Range straggling and the alpha emissivity of a contaminated layer

THE RESULT WITH ONE RANGE

The emissivity is the number of alpha particles that leave one face of a layer per unit area and time. Take a flat, laterally infinite layer of thickness t that produces q alphas per unit volume and time, uniformly in depth. The premises are:

• Emission is isotropic and tracks are straight.
• Every alpha that reaches the front face counts, whatever energy it has left.
• No alpha enters or re-enters the layer through either face.
• Every alpha travels the same distance r in the material before it stops.

We first derive the emissivity with all four premises, then drop the last and keep the others.

Let an alpha be born at depth z, and let μ be the cosine of the angle between its track and the outward normal. For μ > 0 its path to the face is z/μ, so it escapes if μ ≥ z/r. Isotropy makes μ uniform between −1 and 1. The escape probability is therefore

P(z, r) = ½(1 − z/r) for z ≤ r,   (1)

and zero at greater depth. Integrating qP over depth, up to the smaller of t and r, gives

j(t, r) = (qt/2)[1 − t/(2r)] for t ≤ r,
j(t, r) = qr/4 for t ≥ r.   (2)

With r equal to the alpha range Rₐ, the single-range emissivity is J₀ = j(t, Rₐ). It starts as qt/2 and saturates at qRₐ/4 once t reaches Rₐ.

WHERE THE ASSUMPTION ENTERS

The single range enters in the condition μ ≥ z/r, which gives each depth one sharply bounded escape cone. Now let the distance r that an alpha would travel in unbounded material vary from particle to particle, independently of birth depth and direction. This spread is range straggling. We define Rₐ as the mean of r, σ as its standard deviation and s = σ/Rₐ as the relative straggling. Angle brackets denote the average over r.

Equation (2) holds for each group of alphas with a common r, so the emissivity is

J = ⟨j(t, r)⟩.   (3)

Using J₀ amounts to replacing the average of j by j at the average range. The error comes from the curvature of j as a function of r, which by (2) is zero for r < t and negative for r > t.

THE CORRECTION FOR ANY DISTRIBUTION OF RANGES

Write (y)₊ for the larger of y and zero. For r > t, the integral of (r − ρ)/ρ³ over ρ from t to r equals (r − t)²/(2rt²). Both branches of (2) can thus be written as one expression:

j(t, r) = qr/4 − q(r − t)₊²/(4r)
        = qr/4 − (qt²/2) ∫ (r − ρ)₊ ρ⁻³ dρ.   (4)

Here and below, integrals over ρ run from t to infinity. Average (4) and subtract its value at r = Rₐ. The term qr/4 cancels, leaving

ΔJ = J − J₀ = −(qt²/2) ∫ K(ρ) ρ⁻³ dρ,
K(ρ) = ⟨(r − ρ)₊⟩ − (Rₐ − ρ)₊.   (5)

Above Rₐ the kernel K equals ⟨(r − ρ)₊⟩, and below Rₐ it equals ⟨(ρ − r)₊⟩. It is therefore non-negative, peaks at ρ = Rₐ and falls off on both sides. Its total area over positive ρ is (⟨r²⟩ − Rₐ²)/2 = σ²/2.

Two consequences hold for any distribution with finite σ. First, ΔJ ≤ 0: straggling at fixed mean range cannot raise the emissivity. Second, ρ⁻³ ≤ t⁻³ within the integral, so |ΔJ| ≤ qσ²/(4t). This bound vanishes as t grows, and the thick-layer limit remains qRₐ/4.

THE LEADING TERM

Now take a Gaussian distribution of ranges with s ≪ 1, so that K is concentrated within a few σ of Rₐ. On the interval of integration K is largest at ρ₀, the larger of t and Rₐ. To leading order in s we replace ρ⁻³ by ρ₀⁻³ and obtain

ΔJ ≈ −qt²σ²W/(4ρ₀³),
W = (2/σ²) ∫ K(ρ) dρ = [⟨(r − t)₊²⟩ − (Rₐ − t)₊²]/σ².   (6)

W is the share of the kernel's area that lies beyond t, so it is between 0 and 1. With τ = t/Rₐ, the relative correction δ = ΔJ/J₀ becomes

δ ≈ −s²Wτ/(2 − τ) for τ ≤ 1,
δ ≈ −s²W/τ for τ ≥ 1.   (7)

There is no term linear in s, and the magnitude of (7) is at most s² at any thickness.

To evaluate W, put x = (r − Rₐ)/σ and u = (t − Rₐ)/σ. The density of x is φ(x) = exp(−x²/2)/√(2π). Integration by parts gives

G(u) = ⟨(x − u)₊²⟩ = ½(1 + u²) erfc(u/√2) − uφ(u).

Since G(u) + G(−u) = 1 + u², the definition in (6) reduces to

W = 1 − G(−u) for u ≤ 0,
W = G(u) for u ≥ 0.   (8)

When t lies many σ below Rₐ, W tends to 1 and

J ≈ (qt/2)[1 − (1 + s²)t/(2Rₐ)].   (9)

The initial slope q/2 is unchanged. To order s², the parabola is that of a single range shortened to Rₐ(1 − s²), whereas the plateau is set by Rₐ itself.

At t = Rₐ we have W = ½. The next order follows here from the first line of (4), by expanding the denominator:

δ = −s²⟨(x)₊²/(1 + sx)⟩ = −s²/2 + √(2/π) s³ + O(s⁴).   (10)

SIZE IN A MODEL PLATINUM FILM

The model stands for a platinum film whose alpha source is its natural share of Pt-190, with one alpha per decay and one initial energy. Its parameters are assumed round values, so the results belong to the model and are not measured properties of platinum:

• Assumed atom density: n = 7 × 10²² cm⁻³
• Assumed Pt-190 atom fraction: f = 10⁻⁴
• Assumed half-life: T½ = 1.5 × 10¹⁹ s
• Assumed mean range: Rₐ = 5000 nm
• Assumed relative straggling: s = 0.05

These give q = fn ln 2/T½ = 0.323 cm⁻³ s⁻¹ and σ = 250 nm. The plateau qRₐ/4 is 0.146 alphas per cm² and hour.

The table compares the leading term (7) with a numerical evaluation of the average (3). That average covers ten standard deviations on each side of Rₐ, which keeps r positive and omits a probability of 1.5 × 10⁻²³.

t (nm) | J₀ (cm⁻² h⁻¹) | δ from (7), percent | δ from (3), percent
100 | 0.00576 | −0.00253 | −0.00254
2500 | 0.109 | −0.0833 | −0.0840
4500 | 0.144 | −0.203 | −0.204
5000 | 0.146 | −0.125 | −0.116
5500 | 0.146 | −0.00131 | −0.00126

In every row the leading term differs from the numerical value by less than a tenth of that value. At t = Rₐ the cubic term in (10) accounts for most of the gap, bringing the estimate to −0.115 percent.

The magnitude of (7) is greatest at t = 4680 nm, where the emissivity falls by 0.211 percent. For the 100 nm film the reduction is 25.3 parts per million. By (9), that is the effect of shortening the range by 12.5 nm.

The thickness t is varied in the plot at fixed Rₐ = 5000 nm and s = 0.05, with δ from (7) drawn as a curve and the numerical values from the table as points. In thinner films the correction follows the second curve, which is (7) with W = 1, and its magnitude grows with t. Within a few σ of Rₐ the share W drops toward zero, so the magnitude peaks just below the mean range and dies away quickly above it.

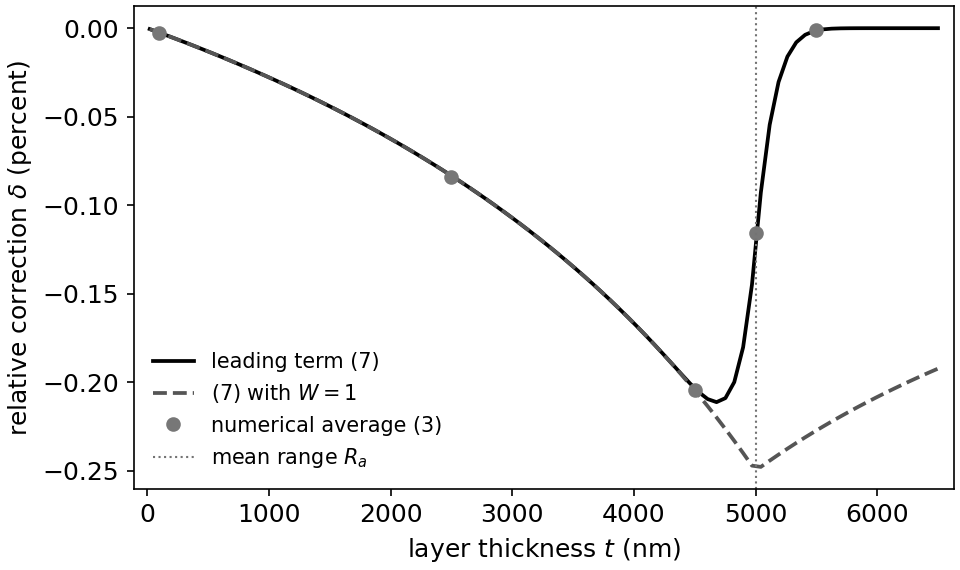

WHAT IT TAKES TO COUNT THE DIFFERENCE

Suppose that q and Rₐ are known and that a counter registers every alpha from an area A = 1000 cm², with no background. For Poisson statistics, N counts have a relative standard deviation of 1/√N. This equals |δ| at N = 1/δ², which to leading order takes a counting time of 1/(δ²J₀A).

At the thickness of the largest relative correction, the model requires 2.2 × 10⁵ counts, or 1500 hours. For the 100 nm film it requires 1.6 × 10⁹ counts, or 2.7 × 10⁸ hours. In any shorter run on the respective film, the straggling correction is smaller than one standard deviation of the count.